# Spurious carrier heating by first-order upwinding in momentum

A deterministic Boltzmann solver that upwinds the force term on a uniform momentum grid gives carriers energy that the field does not supply. For a force $G$, a grid spacing $\Delta k$ and a parabolic band of mass $m$, the extra power per carrier is

$$P_{\rm num}=\frac{\hbar|G|\,\Delta k}{2m}.$$

This tutorial derives the formula from the discrete equations, follows the extra energy into a steady state, and turns the result into a rule for choosing $\Delta k$.

## 1. Premises and conventions

- The carriers are spatially homogeneous, so the distribution $f$ depends on wavenumber and time.
- A carrier of charge $q$ in a field $F$ feels the force $G=qF$. Both $F$ and $G$ are signed components along the $k$ axis. The wavenumber drifts at the rate $a=G/\hbar$.
- The band is parabolic, $E(k)=\hbar^2k^2/(2m)$, with velocity $v=\hbar k/m$. Energy in the transverse directions is unaffected by the force and is left out until Section 7.
- The grid is $k_j=j\,\Delta k$ with $j$ running over all integers. The values $f_j$ fall off fast enough that the sums below converge and can be re-indexed without boundary terms.
- Time is continuous until Section 6. This is the semi-discrete scheme.
- Collisions enter as $C_j$ and conserve carrier number, $\sum_j C_j=0$.

The average of a quantity $A$ over the carriers is

$$\langle A\rangle=\frac{\sum_j A_j f_j}{\sum_j f_j}.$$

In the continuum, integrals replace the sums.

## 2. The energy balance to be reproduced

The continuum equation is

$$\frac{\partial f}{\partial t}+a\frac{\partial f}{\partial k}=C.$$

Multiply by $E(k)$, integrate over $k$, and integrate the force term by parts. The boundary terms vanish because $f$ decays, and division by the carrier number gives

$$\frac{d\langle E\rangle}{dt}=a\left\langle\frac{dE}{dk}\right\rangle+\dot E_{\rm coll}
=G\langle v\rangle+\dot E_{\rm coll}.$$

The last step uses $dE/dk=\hbar v$ and $a=G/\hbar$. The term $\dot E_{\rm coll}$ is the energy that collisions supply per carrier and time. The field supplies the power $G\langle v\rangle$. Any further term in the discrete balance is numerical.

## 3. Upwinding is a central difference plus diffusion

First-order upwinding takes the difference from the side the carriers come from:

$$\frac{df_j}{dt}=C_j-
\begin{cases}
a\,\dfrac{f_j-f_{j-1}}{\Delta k}, & a>0,\\
a\,\dfrac{f_{j+1}-f_j}{\Delta k}, & a<0.
\end{cases}$$

The two one-sided differences can be split as

$$\frac{f_j-f_{j-1}}{\Delta k}=\frac{f_{j+1}-f_{j-1}}{2\Delta k}-\frac{f_{j+1}-2f_j+f_{j-1}}{2\Delta k},$$

$$\frac{f_{j+1}-f_j}{\Delta k}=\frac{f_{j+1}-f_{j-1}}{2\Delta k}+\frac{f_{j+1}-2f_j+f_{j-1}}{2\Delta k}.$$

Multiply the first by $a=|a|$ and the second by $a=-|a|$. In both cases the second difference then carries the factor $-|a|$, so one equation covers both signs of the force:

$$\frac{df_j}{dt}=C_j-a\,\frac{f_{j+1}-f_{j-1}}{2\Delta k}+D\,\frac{f_{j+1}-2f_j+f_{j-1}}{\Delta k^2},$$

$$D=\frac{|a|\,\Delta k}{2}=\frac{|G|\,\Delta k}{2\hbar}.$$

This is an algebraic identity; no Taylor series has been cut off. For a smooth $f$, the last quotient tends to $\partial^2f/\partial k^2$ as $\Delta k\to0$. The coefficient $D$ is therefore a diffusion coefficient in wavenumber space, with the dimension of wavenumber squared per time.

## 4. The discrete moments

**Number.** Summed over $j$, each difference term vanishes by re-indexing, and $\sum_jC_j=0$. The carrier number $\sum_jf_j$ is constant, so averages can be differentiated through their numerators.

**Wavenumber.** Multiply the equation of Section 3 by $k_j$ and sum. Re-indexing moves the differences from $f_j$ to $k_j$. The central term gives

$$-\frac{a}{2\Delta k}\sum_j f_j\left[(k_j-\Delta k)-(k_j+\Delta k)\right]=a\sum_jf_j.$$

The diffusion term gives

$$\frac{D}{\Delta k^2}\sum_jf_j\left[(k_j-\Delta k)-2k_j+(k_j+\Delta k)\right]=0.$$

The force therefore changes the mean wavenumber at the correct rate $a$. The error does not appear in the momentum supplied by the field.

**Squared wavenumber.** Now multiply by $k_j^2$ and sum. The central term gives

$$-\frac{a}{2\Delta k}\sum_jf_j\left[(k_j-\Delta k)^2-(k_j+\Delta k)^2\right]=2a\sum_jk_jf_j.$$

The diffusion term gives

$$\frac{D}{\Delta k^2}\sum_jf_j\left[(k_j-\Delta k)^2-2k_j^2+(k_j+\Delta k)^2\right]=2D\sum_jf_j.$$

Divide by the carrier number and multiply by $\hbar^2/(2m)$:

$$\frac{d\langle E\rangle}{dt}=\frac{\hbar^2}{2m}\left(2a\langle k\rangle+2D\right)+\dot E_{\rm coll}
=G\langle v\rangle+\frac{\hbar^2D}{m}+\dot E_{\rm coll}.$$

Inserting $D$ gives the result:

$$\boxed{P_{\rm num}=\frac{\hbar^2D}{m}=\frac{\hbar|G|\,\Delta k}{2m}}$$

The term is positive for either sign of the force. It does not depend on the shape of $f$, so refining the initial distribution without changing $\Delta k$ leaves it unchanged. It is an average power per carrier.

In a finite-volume code, $f_j$ is a cell average. If $f$ is taken as constant within each cell, the mean of $k^2$ over cell $j$ is $k_j^2+\Delta k^2/12$. This adds the same constant energy to every carrier, and the heating rate stays the same.

### Check on a free flight

Let $a>0$, switch off collisions, and put all carriers in cell $j=0$ at $t=0$. The upwind equation becomes

$$\frac{df_j}{dt}=\frac{a}{\Delta k}(f_{j-1}-f_j).$$

Its normalised solution is the Poisson distribution

$$f_j=e^{-\lambda}\frac{\lambda^j}{j!},\qquad \lambda=\frac{at}{\Delta k},\qquad j\ge0.$$

Its mean and variance in $j$ both equal $\lambda$. Hence $\langle k\rangle=at$, and the variance of $k$ is $\lambda\Delta k^2=a\,\Delta k\,t=2Dt$. The mean energy is

$$\langle E\rangle=\frac{\hbar^2}{2m}\left(a^2t^2+a\,\Delta k\,t\right)
=\frac{G^2t^2}{2m}+P_{\rm num}t.$$

The first term is the energy of a particle accelerated from rest. The second is the numerical heating.

## 5. What the heating does in a steady state

Compare the numerical power with the power supplied by the field. For $\langle k\rangle\ne0$ with the sign of $G$,

$$\frac{P_{\rm num}}{G\langle v\rangle}=\frac{\Delta k}{2|\langle k\rangle|}.$$

The relevant scale for the grid is thus the mean drift wavenumber. A grid that resolves the thermal width of $f$ can still be coarse on this scale.

To obtain the steady energy, choose a relaxation model with one constant time $\tau$:

$$C_j=-\frac{f_j-f_j^{(0)}}{\tau}.$$

Here $f_j^{(0)}$ is even in $j$ and has the same carrier number as $f_j$. Denote averages over $f_j^{(0)}$ by a subscript 0, so $\langle k\rangle_0=0$. The steady moment equations are

$$0=a-\frac{\langle k\rangle}{\tau},$$

$$0=2a\langle k\rangle+|a|\Delta k-\frac{\langle k^2\rangle-\langle k^2\rangle_0}{\tau}.$$

The first gives $\langle k\rangle=a\tau$. Define the drift wavenumber $k_d=|a|\tau=|G|\tau/\hbar$. The second equation then gives

$$\langle k^2\rangle=\langle k^2\rangle_0+2k_d^2+k_d\,\Delta k.$$

Multiplication by $\hbar^2/(2m)$ yields the energy above equilibrium:

$$\langle E\rangle-\langle E\rangle_0=\frac{G^2\tau^2}{m}+P_{\rm num}\tau.$$

The physical part is quadratic in the force and the numerical part is linear in $|G|$. Their ratio is

$$\varepsilon=\frac{\Delta k}{2k_d}=\frac{\hbar\,\Delta k}{2|G|\tau}.$$

At fixed $\Delta k$ and $\tau$, halving the field doubles this relative error, although the absolute energy error is halved.

The error can also be stated as a temperature. Define the longitudinal temperature by the velocity variance, $k_BT_\parallel=m(\langle v^2\rangle-\langle v\rangle^2)$. Subtracting $\langle k\rangle^2=k_d^2$ from $\langle k^2\rangle$ leaves the numerical contribution $k_d\Delta k$ in the variance of $k$. It raises the longitudinal temperature by

$$\Delta T_\parallel=\frac{\hbar^2k_d\,\Delta k}{mk_B}=\frac{2P_{\rm num}\tau}{k_B}.$$

For a tolerated energy ratio $\varepsilon_{\max}$, the grid rule of this model is

$$\Delta k\le 2\varepsilon_{\max}k_d=\frac{2\varepsilon_{\max}|G|\tau}{\hbar}.$$

## 6. The effect of a finite time step

The formula for $P_{\rm num}$ belongs to continuous time. Consider a collisionless forward Euler step of length $\Delta t$ with $a>0$, and define $\nu=a\Delta t/\Delta k$ with $0<\nu\le1$:

$$f_j^{\,n+1}=(1-\nu)f_j^{\,n}+\nu f_{j-1}^{\,n}.$$

A fraction $\nu$ of the carriers in each cell moves up by one cell. The step therefore changes the second moment by

$$\langle k^2\rangle^{n+1}-\langle k^2\rangle^n=\nu\left(2\langle k\rangle^n\Delta k+\Delta k^2\right).$$

The true motion shifts every carrier by $a\Delta t=\nu\Delta k$ and changes the second moment by $2\nu\langle k\rangle^n\Delta k+\nu^2\Delta k^2$. The difference is $\nu(1-\nu)\Delta k^2$. Multiply it by $\hbar^2/(2m\Delta t)$ and use $\nu\Delta k/\Delta t=a$:

$$P_{\rm num}^{\rm Euler}=\frac{\hbar|G|\,\Delta k}{2m}(1-\nu).$$

Reflection of the $k$ axis gives the same formula for $a<0$ with $\nu=|a|\Delta t/\Delta k$. As $\Delta t\to0$ at fixed $\Delta k$, the semi-discrete result returns. At $\nu=1$ the step moves every carrier by one whole cell, which is the true displacement, and the heating vanishes. Reducing the time step at fixed $\Delta k$ thus increases the spurious heating in this scheme.

## 7. Three momentum directions

Let the band be $E=\sum_i\hbar^2k_i^2/(2m_i)$ on a Cartesian grid with spacings $\Delta k_i$, and upwind each force component $G_i$ along its own axis. The difference operator of axis $i$ shifts $k_i$ and leaves the other components unchanged. The calculation of Section 4 applies to each axis, and the contributions add:

$$P_{\rm num}=\sum_i\frac{\hbar|G_i|\,\Delta k_i}{2m_i}.$$

For equal masses and equal spacings, the power is proportional to $|G_x|+|G_y|+|G_z|$. A force along the body diagonal has three components of size $|G|/\sqrt3$, so its numerical heating is $\sqrt3$ times that of an equal force along a grid axis.

## 8. Numerical illustration: a model of silicon electrons

Model the electrons in n-doped silicon by one isotropic parabolic valley with an assumed effective mass of 0.3 electron masses and an assumed constant relaxation time of 0.1 ps. The results below belong to this model and are not measured properties of silicon. The field has magnitude 10 kV/cm and lies along a grid axis. The grid spacing is 0.05 nm⁻¹, and time is continuous.

With $|G|=e|F|$, the formulas above give:

| Quantity | Formula | Value |
|---|---|---|
| Drift wavenumber | $k_d=\lvert G\rvert\tau/\hbar$ | 0.152 nm⁻¹ |
| Drift speed | $v_d=\hbar k_d/m$ | 5.86 × 10⁶ cm/s |
| Numerical diffusion | $D=\lvert G\rvert\Delta k/(2\hbar)$ | 0.0380 nm⁻² ps⁻¹ |
| Power from the field | $\lvert G\rvert v_d$ | 58.6 meV/ps |
| Spurious power | $P_{\rm num}=\hbar\lvert G\rvert\Delta k/(2m)$ | 9.65 meV/ps |
| Spurious energy in the steady state | $P_{\rm num}\tau$ | 0.965 meV |
| Rise in longitudinal temperature | $2P_{\rm num}\tau/k_B$ | 22.4 K |

The spurious power is 16.5 % of the power supplied by the field. To lower this ratio to 1 %, the grid rule requires a spacing of at most 0.00304 nm⁻¹ in the same model.

Below a field of 1.65 kV/cm, the spurious energy at the spacing of 0.05 nm⁻¹ exceeds the physical energy above equilibrium; a spacing ten times finer moves this crossing to a field ten times lower. The curves show the steady-state contributions $G^2\tau^2/m$ and $P_{\rm num}\tau$ against the field magnitude, with the mass fixed at 0.3 electron masses and the relaxation time at 0.1 ps.

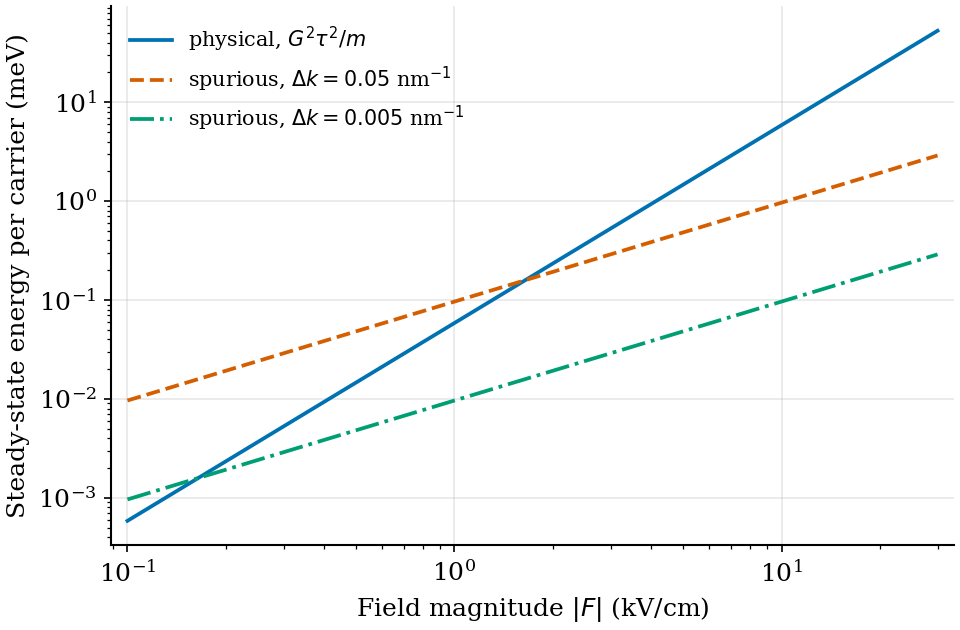

